HUND TERM OF lⁿ AND ITS SPIN-ORBIT CONSTANT

I take l_i, s_i, L = Σ l_i, S = Σ s_i and J = L + S in units of ħ, so they carry no dimension. The shell has 2l+1 orbitals, labelled by m = −l … l, and each holds one electron with spin up and one with spin down. The spin-orbit operator is H_so = ζ Σ l_i·s_i, with ζ > 0 an energy. By "Hund term" I mean the term with the highest S of the configuration and, among the terms with that S, the highest L. Without H_so the Hamiltonian commutes with L and S, so a term is a degenerate level of (2L+1)(2S+1) states. First order means that H_so is diagonalised inside this one term.

PROBLEM 1. Find S and L of the Hund term for 1 ≤ n ≤ 2l+1 electrons.

Solution. Each electron contributes at most 1/2 to M_S, so M_S ≤ n/2. The bound is reached with all spins up, which the Pauli principle permits because there are at least n different orbitals. Hence

S = n/2.

With all spins up, the n values of m must differ. The largest M_L comes from filling downwards from m = l:

M_L = l + (l−1) + … + (l−n+1) = nl − n(n−1)/2 = n(2l+1−n)/2.

One determinant alone has this pair (M_L, M_S). I call it D. Raising it with L₊ would give a state with the same M_S and a larger M_L, and there is none, so L₊D = 0. In the same way S₊D = 0. So D is the state M_L = L, M_S = S of a term with

L = n(2l+1−n)/2,

and since D is the only determinant with these values, this term occurs once in lⁿ.

PROBLEM 2. Show that inside a term with L > 0 and S > 0 the sum Σ l_i·s_i is a multiple of L·S.

Solution. I look at the nine operators T_ab = Σ_i l_ia s_ib, with a, b = x, y, z. Their commutators are

[L_a, T_bc] = i Σ_d ε_abd T_dc,
[S_a, T_bc] = i Σ_d ε_acd T_bd.

So T is a vector under orbital rotations in its first index and a vector under spin rotations in its second. I apply the Wigner–Eckart theorem once for each kind of rotation. Between states of a single term, T_ab is then proportional to L_a S_b, with one constant A for all nine components:

T_ab → A L_a S_b.

Setting a = b and summing gives Σ l_i·s_i → A L·S, and therefore

H_so → λ L·S, with λ = Aζ.

A single diagonal matrix element of T_zz now fixes A.

PROBLEM 3. Find λ for a shell that is less than half full, 1 ≤ n ≤ 2l with l ≥ 1.

Solution. I use D from Problem 1. Every spin is up, so

⟨D|T_zz|D⟩ = ½ Σ m = L/2.

The other side of the proportionality is A⟨D|L_z S_z|D⟩ = A L S. For 1 ≤ n ≤ 2l, L is positive and I may divide by it:

A = 1/(2S), λ = ζ/(2S) = ζ/n.

PROBLEM 4. Do the same for 4l+2−n electrons, again with 1 ≤ n ≤ 2l. Then treat the half-filled shell.

Solution. At most 2l+1 electrons have spin up. The remaining 2l+1−n must have spin down. The largest M_S is therefore

½[(2l+1) − (2l+1−n)] = n/2,

the same S as for n electrons. The full set of up spins has Σ m = 0. The down spins give the largest M_L when they occupy m = l, l−1, …, n−l, and the sum of these values is

(2l+1−n)·½[l + (n−l)] = n(2l+1−n)/2,

the same L as before. This determinant is again the only one with its M_L and M_S, and the raising argument of Problem 1 carries over.

What changes is the matrix element of T_zz. The up spins add zero, and the down spins enter with −½:

⟨T_zz⟩ = −L/2 = A L S, so A = −1/(2S) and λ = −ζ/(2S).

I check the sign on p⁵, where n = 1, L = 1, S = 1/2 and λ = −ζ. For one p electron l·s has the eigenvalue 1/2 four times (j = 3/2) and −1 twice (j = 1/2), with trace zero. Five electrons leave one of these six states empty, so their energy is minus ζ times the eigenvalue of the empty state: −ζ/2 four times and +ζ twice. The form −ζ L·S gives −ζ/2 for J = 3/2 and +ζ for J = 1/2, in agreement.

At half filling, n = 2l+1, the formula for L gives L = 0. The orbital vector T_ab has no matrix elements between two states with L = 0, so H_so vanishes inside the term. There is neither a splitting nor a shift in first order, and no λ needs to be defined.

The spin-orbit constant λ of the Hund term, in units of ζ, is plotted against the number of electrons in a d shell, l = 2. It falls from ζ for one electron to ζ/4 for four, is negative beyond half filling, and reaches −ζ for nine. Shells with equally many electrons and holes have constants of equal size and opposite sign.

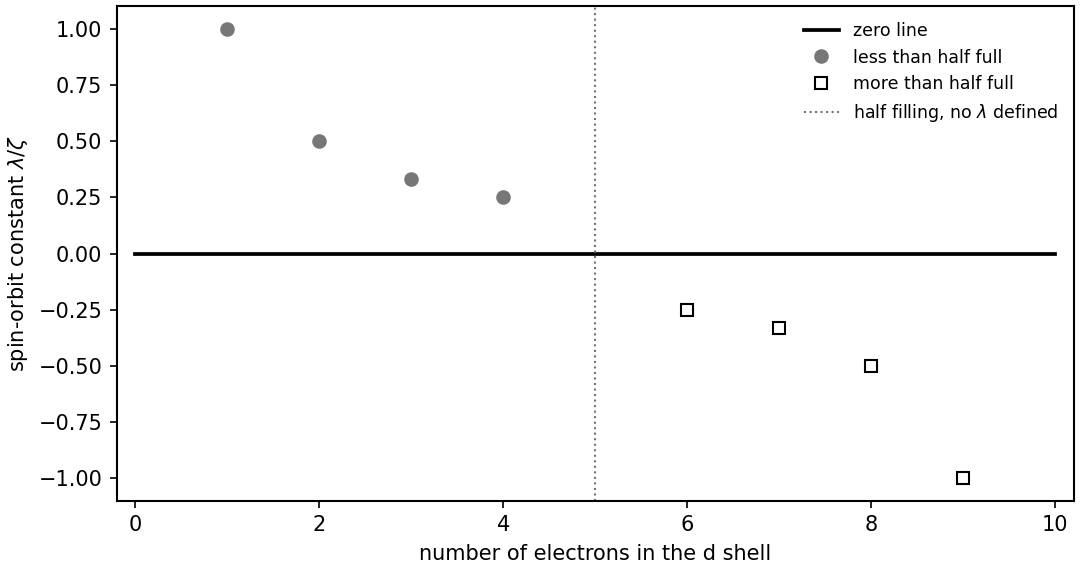

PROBLEM 5. Find the levels that λ L·S produces.

Solution. Squaring J = L + S gives L·S = ½(J² − L² − S²), hence

E_J = (λ/2)[J(J+1) − L(L+1) − S(S+1)], J = |L−S| … L+S.

Neighbouring levels are separated by

E_J − E_(J−1) = λJ.

For λ > 0 the lowest level has the smallest J, and for λ < 0 it has the largest. L·S has zero trace over the term, because L_a and S_a are each traceless. The levels weighted by their degeneracies therefore balance:

Σ_J (2J+1)E_J = 0.

PROBLEM 6. Apply this to the term 3p² ³P of a silicon atom. Give the three levels for a model 3p shell with an assumed ζ of 20 meV.

Solution. The filled shells below 3p² contribute nothing to M_L, M_S or ⟨T_zz⟩, because in each of them every m occurs once with spin up and once with spin down. That leaves l = 1 and n = 2:

S = 1, L = 2(3−2)/2 = 1, λ = ζ/2.

This is the ³P term, and J takes the values 0, 1 and 2. Problem 5 gives

E₀ = −2λ = −ζ
E₁ = −λ = −ζ/2
E₂ = +λ = +ζ/2.

I want a check that does not pass through the Wigner–Eckart theorem, so I compare traces of Σ l_i·s_i at fixed M_J within ³P. The terms of l_i·s_i that flip a spin also change M_L, so the diagonal elements come from l_z s_z alone.

• M_J = 2: the one state has m = 1 and m = 0, both spins up. Its element is 1/2, so E₂ = ζ/2.

• M_J = 1: the states (M_L, M_S) = (1, 0) and (0, 1) both have the element 0. In the first, each electron has mean s_z = 0. In the second, the orbitals are m = 1 and m = −1 with both spins up. So E₂ + E₁ = 0 and E₁ = −ζ/2.

• M_J = 0: the states (1, −1), (0, 0) and (−1, 1) have the elements −1/2, 0 and −1/2. So E₂ + E₁ + E₀ = −ζ and E₀ = −ζ.

All three levels agree with λ = ζ/2.

With the assumed ζ, the constant is λ = 10 meV. Measured from the unsplit term, the model levels are:

J = 0, 1 state: −20 meV
J = 1, 3 states: −10 meV
J = 2, 5 states: 10 meV

Above J = 0, the level J = 1 lies at λ, or 80.7 cm⁻¹. The level J = 2 lies at 3λ, or 242 cm⁻¹. These energies scale with the assumed ζ. The order J = 0, 1, 2 and the interval ratio (E₂ − E₁)/(E₁ − E₀) = 2 hold in first order for any ζ > 0.

For p⁴, two electrons short of a full shell, the term is again ³P, but λ = −ζ/2. At the same ζ all three energies change sign, and J = 2 becomes the lowest level.

RESULT. For l ≥ 1 and 1 ≤ n ≤ 2l, the Hund terms of lⁿ and l^(4l+2−n) share S = n/2 and L = n(2l+1−n)/2. Their first-order spin-orbit constants are +ζ/(2S) and −ζ/(2S). For n = 2l+1, L = 0 and the first-order splitting vanishes.